# Triaxial M and L–M valleys in hexagonal SiC polytypes

A conduction valley on the M–L line of a hexagonal polytype has three principal masses that symmetry leaves unrelated. This page derives their directions, the number of valleys, the mobility anisotropy and the effective density of states. It then views the X valleys of cubic 3C-SiC along [111] for comparison.

## 1. Premises and conventions

- The crystal has the space group $P6_3mc$ and the point group $C_{6v}$, with lattice constants $a$ and $c$.
- Electrons move in a local periodic potential. Spin–orbit coupling is neglected, so spin doubles the number of states.
- The band is nondegenerate apart from spin at the minimum, and its energy is expanded there to second order. The point L itself is excluded.
- The crystal is unstrained, and the electrons obey Maxwell–Boltzmann statistics.
- The relaxation time $\tau(\varepsilon)$ depends on the energy $\varepsilon$ above the valley minimum, is the same function in every valley, and does not depend on direction. Different valleys contribute additively to the current.

The axes are $x$ along Γ–M, $y$ along M–K and $z$ along the $c$ axis. Two reciprocal lattice vectors are

$$\mathbf b_1=\frac{4\pi}{\sqrt3\,a}\,\hat{\mathbf x},\qquad \mathbf b_3=\frac{2\pi}{c}\,\hat{\mathbf z}.$$

M is the point $\mathbf b_1/2$. A point on the M–L line is

$$\mathbf k_0=\left(\frac{2\pi}{\sqrt3\,a},\,0,\,\kappa\right),\qquad 0\le\kappa<\frac{\pi}{c}.$$

We write $\mathbf q=\mathbf k-\mathbf k_0$, $m_0$ for the free-electron mass and $e>0$ for the elementary charge. The inverse mass tensor is

$$W_{ij}=\frac1{\hbar^2}\frac{\partial^2E}{\partial k_i\,\partial k_j}.$$

## 2. Symmetry fixes the principal axes

Every operation $R$ of the point group obeys $E(R\mathbf k)=E(\mathbf k)$. Two vertical mirrors matter here.

- $\sigma_y:\ (k_x,k_y,k_z)\to(k_x,-k_y,k_z)$ leaves $\mathbf k_0$ in place.
- $\sigma_x:\ (k_x,k_y,k_z)\to(-k_x,k_y,k_z)$ takes $\mathbf k_0$ to $\mathbf k_0-\mathbf b_1$, which is equivalent to $\mathbf k_0$.

Their product is the twofold rotation $C_2$ about $z$. With the identity, these operations form the little co-group $C_{2v}$. Because $E$ is periodic in reciprocal space,

$$E(q_x,q_y,q_z)=E(-q_x,q_y,q_z)=E(q_x,-q_y,q_z).$$

The energy is even in $q_x$ and even in $q_y$. The in-plane slopes therefore vanish, and so do $W_{xy}$, $W_{xz}$ and $W_{yz}$. At a minimum,

$$E=E_c+\frac{\hbar^2}{2}\left(\frac{q_x^2}{m_{M\Gamma}}+\frac{q_y^2}{m_{MK}}+\frac{q_z^2}{m_{ML}}\right).$$

Each operation of $C_{2v}$ maps each coordinate axis onto itself. None exchanges two axes, so none equates two of these masses.

### The same result from k·p theory

Take the Bloch functions $\psi_n$ at $\mathbf k_0$ and use $e^{i\mathbf q\cdot\mathbf r}\psi_n$ as a basis. The kinetic energy operator then gives

$$H_{nn'}=\left(E_n+\frac{\hbar^2q^2}{2m_0}\right)\delta_{nn'}+\frac{\hbar}{m_0}\,\mathbf q\cdot\mathbf p_{nn'}.$$

The linear term $\mathbf p_{cc}$ vanishes at the minimum. Second-order perturbation theory gives

$$W_{ij}=\frac{\delta_{ij}}{m_0}+\frac{2}{m_0^2}\sum_{n\ne c}\frac{\mathrm{Re}\,(p^i_{cn}\,p^j_{nc})}{E_c-E_n}.$$

Label each state by its signs $(s_x,s_y)$ under the two mirrors. A mirror may be accompanied by a shift of $c/2$ along $z$. The square of this combined operation is a translation by $c$ along $z$, so its eigenvalues at $\mathbf k_0$ are $\pm1$ times a phase common to all states. This phase cancels in the selection rules, and the signs remain. Starting from $(s_x,s_y)$,

- $p_x$ leads to states $(-s_x,s_y)$,
- $p_y$ leads to states $(s_x,-s_y)$,
- $p_z$ leads to states $(s_x,s_y)$.

These three sets are disjoint. No intermediate state couples through two different components, so the off-diagonal sums vanish. Each diagonal sum has its own partner states, momentum matrix elements and energy denominators.

## 3. At M or inside the line

Time reversal gives $E(-\mathbf k)=E(\mathbf k)$. Combined with $C_2$ it gives

$$E(k_x,k_y,-k_z)=E(k_x,k_y,k_z).$$

The slope along $z$ therefore vanishes at M, and M is a stationary point in all three directions. For $\kappa\ne0$ symmetry does not set this slope to zero, and the minimum condition selects $\kappa$.

A model dispersion truncated at fourth order shows both cases:

$$E(\kappa)=E_M+\frac{\alpha}{2}\kappa^2+\frac{\beta}{4}\kappa^4,\qquad \beta>0.$$

We also assume that the in-plane curvatures are positive.

**Case $\alpha>0$.** The minimum lies at M, and $1/m_{ML}=\alpha/\hbar^2$.

**Case $\alpha<0$.** The condition $\alpha\kappa+\beta\kappa^3=0$ has the nonzero solutions

$$\kappa=\pm\kappa_0,\qquad \kappa_0^2=-\frac{\alpha}{\beta}.$$

They lie inside the line if $\kappa_0<\pi/c$. The second derivative there is $\alpha+3\beta\kappa_0^2=-2\alpha$, which is positive, so

$$\frac1{m_{ML}}=-\frac{2\alpha}{\hbar^2}.$$

## 4. Counting the valleys

The group $C_{6v}$ has twelve operations, and $C_{2v}$ has four. The point group therefore generates three inequivalent copies of $\mathbf k_0$. All operations of $C_{6v}$ preserve $k_z$, so these copies share the same $\kappa$.

Time reversal takes $\mathbf k_0$ to $-\mathbf k_0$. Adding $\mathbf b_1$ gives the equivalent point

$$\left(\frac{2\pi}{\sqrt3\,a},\,0,\,-\kappa\right).$$

- At M, $\kappa=0$ and this is the starting point. Hence $N_v=3$.
- Inside the line, $0<2\kappa<2\pi/c$. The points at $+\kappa$ and $-\kappa$ do not differ by a reciprocal lattice vector, so $N_v=6$.

These counts refer to complete ellipsoids. Half-ellipsoids on opposite faces of the Brillouin zone belong to one valley.

## 5. Averaging over the star

Three valleys at equal $\kappa$ are related by rotations through $0$ and $\pm2\pi/3$ about $z$. For a valley rotated by $\theta$, the in-plane elements are

$$W_{xx}(\theta)=\frac{\cos^2\theta}{m_{M\Gamma}}+\frac{\sin^2\theta}{m_{MK}},$$

$$W_{yy}(\theta)=\frac{\sin^2\theta}{m_{M\Gamma}}+\frac{\cos^2\theta}{m_{MK}},$$

$$W_{xy}(\theta)=\left(\frac1{m_{M\Gamma}}-\frac1{m_{MK}}\right)\sin\theta\cos\theta.$$

Over the three angles, $\cos^2\theta$ and $\sin^2\theta$ both average to $1/2$, while $\sin\theta\cos\theta$ averages to zero. Thus

$$\langle W\rangle=\mathrm{diag}\left(\frac1{m_\perp},\frac1{m_\perp},\frac1{m_\parallel}\right),$$

$$\frac1{m_\perp}=\frac12\left(\frac1{m_{M\Gamma}}+\frac1{m_{MK}}\right),\qquad m_\parallel=m_{ML}.$$

Here $\perp$ and $\parallel$ mean perpendicular and parallel to $c$. For six valleys the result is the same, because reversing $q_z$ leaves the diagonal tensor $W$ unchanged.

## 6. From masses to mobilities

In a weak uniform electric field, the linearised Boltzmann equation gives the conductivity of one valley:

$$\sigma_{ij}=\frac{e^2}{k_BT}\,\frac{2}{(2\pi)^3}\int\tau(\varepsilon)\,v_iv_j\,f_0\,d^3q,$$

with $f_0\propto e^{-\varepsilon/k_BT}$. In the principal axes, put $s_i=\hbar q_i/\sqrt{m_i}$. Then

$$\varepsilon=\frac{s^2}{2},\qquad v_i=\frac{s_i}{\sqrt{m_i}}.$$

Constant-energy surfaces are spheres in $\mathbf s$. On such a sphere, $s_is_j$ averages to $\delta_{ij}s^2/3=2\varepsilon\,\delta_{ij}/3$, and the density of states varies as $\sqrt\varepsilon$. If $n_v$ is the electron density in the valley,

$$\sigma_{ii}=\frac{e^2n_v}{m_i}\,\frac{2}{3k_BT}\,
\frac{\int_0^\infty\tau\,\varepsilon^{3/2}e^{-\varepsilon/k_BT}d\varepsilon}{\int_0^\infty\varepsilon^{1/2}e^{-\varepsilon/k_BT}d\varepsilon}.$$

Integration by parts gives

$$\int_0^\infty\varepsilon^{3/2}e^{-\varepsilon/k_BT}d\varepsilon=\frac32k_BT\int_0^\infty\varepsilon^{1/2}e^{-\varepsilon/k_BT}d\varepsilon.$$

The result for any orientation of the valley is therefore

$$\sigma=e^2n_v\bar\tau\,W,\qquad
\bar\tau=\frac{\int_0^\infty\tau\,\varepsilon^{3/2}e^{-\varepsilon/k_BT}d\varepsilon}{\int_0^\infty\varepsilon^{3/2}e^{-\varepsilon/k_BT}d\varepsilon}.$$

The unstrained valleys have equal energies and equal populations. Summing their conductivities and dividing by $e$ times the total density gives $\mu=e\bar\tau\langle W\rangle$. Therefore

$$\boxed{\frac{\mu_\perp}{\mu_\parallel}=\frac{m_\parallel}{m_\perp}
=\frac{m_{ML}}2\left(\frac1{m_{M\Gamma}}+\frac1{m_{MK}}\right)}$$

The average time cancels. The ratio is 1 when $m_{ML}$ equals the harmonic mean of the two in-plane masses, so a triaxial valley can give an isotropic mobility.

## 7. Effective density of states

With the Fermi level $E_F$, the total electron density is

$$n=N_v\frac2{(2\pi)^3}e^{-(E_c-E_F)/k_BT}\int e^{-\varepsilon(\mathbf q)/k_BT}d^3q.$$

The integral factorises into three Gaussians, each of the form

$$\int_{-\infty}^{\infty}\exp\left(-\frac{\hbar^2q_i^2}{2m_ik_BT}\right)dq_i=\frac{\sqrt{2\pi m_ik_BT}}{\hbar}.$$

Writing $n=N_c\,e^{-(E_c-E_F)/k_BT}$ gives

$$\boxed{N_c=2N_v\left(\frac{k_BT}{2\pi\hbar^2}\right)^{3/2}\sqrt{m_{M\Gamma}\,m_{MK}\,m_{ML}}}$$

The density of states contains the product of the principal masses. The mobility contains averages of their reciprocals. Different combinations of masses therefore enter the two quantities.

## 8. The cubic comparison: X valleys seen along [111]

3C-SiC has the zinc-blende structure, with point group $T_d$ and cubic lattice constant $a_c$. Consider a model band with nondegenerate minima at its three X points. For the valley on $[001]$, the fourfold rotation–reflection about $[001]$ exchanges the two transverse axes and forbids off-diagonal elements in the cubic axes. The principal masses are thus one longitudinal mass $m_l$ and two equal transverse masses $m_t$.

### Where X lies in hexagonal axes

Choose right-handed axes with $z$ along the stacking direction:

$$\hat{\mathbf x}=\frac{[\bar1\,\bar1\,2]}{\sqrt6},\qquad
\hat{\mathbf y}=\frac{[1\bar10]}{\sqrt2},\qquad
\hat{\mathbf z}=\frac{[111]}{\sqrt3}.$$

The vector $\mathbf k_X=(2\pi/a_c)[001]$ has the components

$$\mathbf k_X=\left(\frac{2\pi}{a_c}\sqrt{\frac23},\,0,\,\frac{2\pi}{\sqrt3\,a_c}\right).$$

A layer perpendicular to $[111]$ has the in-plane lattice constant $a=a_c/\sqrt2$. The first component therefore equals $2\pi/(\sqrt3\,a)$, the distance Γ–M. A hexagonal cell of three bilayers has height $c=\sqrt3\,a_c$, so the third component equals $2\pi/c$. Subtracting $\mathbf b_3$ puts X at M in this cell. The three X valleys go to the three M points.

### The tilted mass tensor

Let $\hat{\mathbf n}$ be the unit vector along $[001]$. The inverse mass tensor is

$$W_{ij}=\frac{\delta_{ij}}{m_t}+\left(\frac1{m_l}-\frac1{m_t}\right)n_in_j.$$

In the new axes $\hat{\mathbf n}=(\sqrt{2/3},\,0,\,1/\sqrt3)$. Hence

$$W_{xx}=\frac13\left(\frac1{m_t}+\frac2{m_l}\right),\qquad W_{yy}=\frac1{m_t},$$

$$W_{zz}=\frac13\left(\frac2{m_t}+\frac1{m_l}\right),\qquad
W_{xz}=\frac{\sqrt2}{3}\left(\frac1{m_l}-\frac1{m_t}\right).$$

The mirror $y\to-y$ survives and forbids $W_{xy}$ and $W_{yz}$. The group $T_d$ has no twofold rotation about $[111]$, and $W_{xz}$ is nonzero when $m_l\ne m_t$. This is the difference from the $C_{2v}$ valley: the three diagonal elements are unequal, but their reciprocals are not the three principal masses.

### Transport and density of states

Rotations through $\pm2\pi/3$ about $[111]$ generate the other two valleys. They cancel $W_{xz}$ in the average and give $\langle W_{xx}\rangle=\langle W_{yy}\rangle=(W_{xx}+W_{yy})/2$. Substitution yields

$$\langle W\rangle=\frac1{m_c}\,\mathbf 1,\qquad
\frac1{m_c}=\frac13\left(\frac2{m_t}+\frac1{m_l}\right).$$

The mobility ratio is therefore 1. The density of states still needs the true principal masses, whose product is $m_lm_t^2$.

Suppose the reciprocals of the diagonal elements were inserted in the formula for $N_c$. With $r=m_l/m_t$, the result would be multiplied by

$$F=\frac{1/\sqrt{W_{xx}W_{yy}W_{zz}}}{\sqrt{m_lm_t^2}}
=3\sqrt{\frac{r}{(r+2)(2r+1)}}.$$

Since $(r+2)(2r+1)-9r=2(r-1)^2$, this factor is below 1 for $r\ne1$. Dropping the tilt thus leaves the star-averaged mobility unchanged but lowers the calculated $N_c$.

## 9. Numerical illustration

Take $T=$ 300 K. For the cubic model of the 3C-SiC X valleys, the assumed masses are $m_l=$ 0.7 $m_0$ and $m_t=$ 0.25 $m_0$. For a hexagonal model with its minima at M, the assumed masses are $m_{M\Gamma}=$ 0.6 $m_0$, $m_{MK}=$ 0.3 $m_0$ and $m_{ML}=$ 0.35 $m_0$. Both models have $N_v=3$.

| Quantity | Cubic X model, $z\parallel[111]$ | Hexagonal M model |
|---|---:|---:|
| $1/W_{xx}$ of one valley, in $m_0$ | 0.438 | 0.6 |
| $1/W_{yy}$ of one valley, in $m_0$ | 0.25 | 0.3 |
| $1/W_{zz}$ of one valley, in $m_0$ | 0.318 | 0.35 |
| $m_\perp$ from the star average, in $m_0$ | 0.318 | 0.400 |
| $m_\parallel$ from the star average, in $m_0$ | 0.318 | 0.35 |
| $\mu_\perp/\mu_\parallel$ | 1.00 | 0.875 |
| $N_c$, in cm$^{-3}$ | 1.57 × 10¹⁹ | 1.89 × 10¹⁹ |

For the cubic valley, the first three rows are the reciprocals of the diagonal elements of a tilted inverse mass tensor. Using them as principal masses would multiply its $N_c$ by $F=$ 0.892. For the hexagonal valley, the same rows are principal masses, and the model's mobility is higher along $c$ than across it.

The mobility ratio of the hexagonal model falls through 1 as $m_{MK}$ grows, and the crossing moves to heavier $m_{MK}$ when $m_{ML}$ is larger. The curves show $\mu_\perp/\mu_\parallel$ against $m_{MK}$ for three values of $m_{ML}$, with $m_{M\Gamma}=$ 0.6 $m_0$ held fixed. At each crossing $m_{ML}$ equals the harmonic mean of the two in-plane masses.

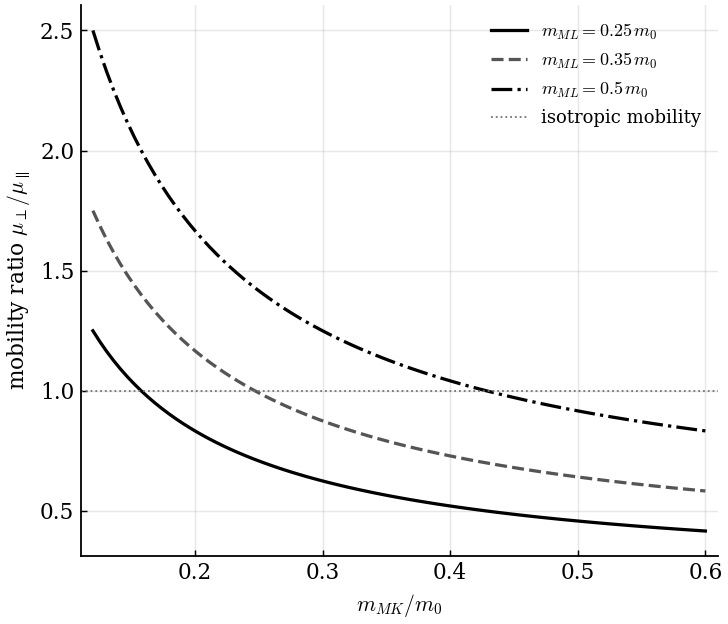

